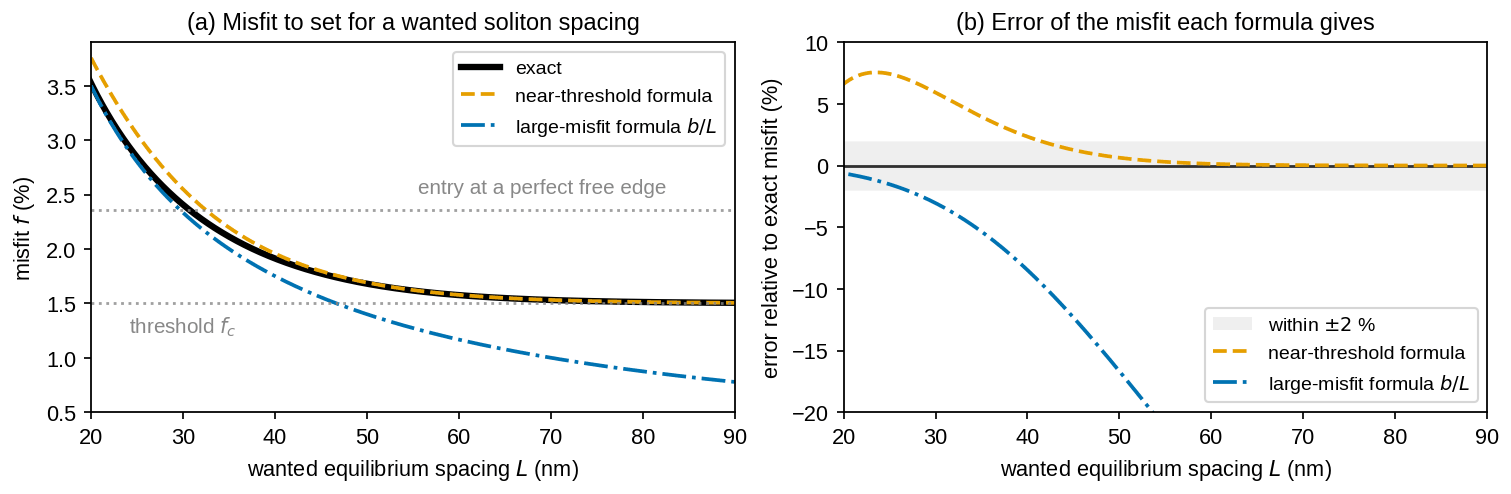

Purpose: choose a misfit that gives a regular row of solitons in a bilayer whose lower layer is held on a stretched carrier. Each soliton is a narrow region where the upper layer slips by one period, $b = 0.70$ nm. I can hold the misfit $f$ to perhaps ±0.05 percentage points, and I want the equilibrium spacing $L$ to stay within ±1 nm.

What strikes me in (a) is how unevenly the black curve uses up its misfit. Compare its drop between 30 and 40 nm with its drop between 60 and 70 nm. The second is about as large as my setting error. If I aim for 70 nm, at 1.53 %, an error upwards brings the spacing to about 60 nm. An error downwards puts me under the lower dotted line, where the equilibrium film has no solitons at all.

Why so flat? My guess is that solitons feel each other only through their tails, which decay over $\ell = 9.45$ nm. Far apart they hardly repel, so a tiny excess over the threshold $f_c$ is enough to pull in many more. With a repulsion energy proportional to $e^{-L/\ell}$, the balance should read

$$f - f_c \propto \left(\frac{L}{\ell}+1\right)e^{-L/\ell}.$$

The 1 is the newcomer's share of the repulsion energy; the $L/\ell$ is the work of pushing the others closer together.

Quick test, using the height of the black curve above the lower dotted line:

- at 40 nm: about 0.41 points
- at 50 nm: about 0.18 points
- ratio: 0.44

The tail formula gives

$$\frac{50/9.45+1}{40/9.45+1}\,e^{-10/9.45} = \frac{6.29}{5.23}\times 0.347 = 0.42.$$

That agrees within my reading error. An excess falling as $1/L^2$ would give 0.64, so that is out. A steeper power could imitate one such ratio, but the orange curve in (b) is a stronger check: it is this same tail law with its prefactor calculated, not fitted. At 50 nm its error is below 1 %, while the excess it has to describe is still 12 % of the threshold.

So the flat part is weak repulsion, and my tolerance has to be bought with closer packing. I need the black curve to fall by at least 0.05 points per nanometre. That limits me to spacings below roughly 34 nm.

The upper dotted line tightens the choice. Below it, a film that starts without solitons can stay that way, because even a perfect free edge has an entry barrier. I follow the black curve to its crossing with that line and stay to the left, with some margin. **Choice: 28 nm.**

Now the setting. At 28 nm the blue formula is the closer of the two, and (b) tells me how to repair it:

$$\frac{b}{L} = \frac{0.70}{28} = 2.50\,\%, \qquad \text{blue error} \approx -2.4\,\%,$$

$$f \approx \frac{2.50\,\%}{0.976} = 2.56\,\%.$$

Around 28 nm the black curve falls by about 0.08 points per nanometre, so ±0.05 points becomes about ±0.6 nm. The whole setting range also stays above the entry line.

Two notes before anyone stretches a film:

1. Crossing the entry line lets the first solitons in; it does not promise the full row. Those already inside repel newcomers, so entry may stall at a spacing wider than 28 nm. The film needs a way to equilibrate, and the spacing should be checked afterwards.
2. The curves come from a continuum model with a single-cosine corrugation, a rigidly held lower layer and rough inputs in the range of layered crystals, not values for a particular material. The threshold scales as the square root of the corrugation amplitude: doubling the amplitude would lift $f_c$ from 1.50 % to 2.12 % and the entry line from 2.36 % to 3.33 %. My 2.56 % would then lie below the entry line. So: pin down the corrugation first, redraw the black curve, then set the strain.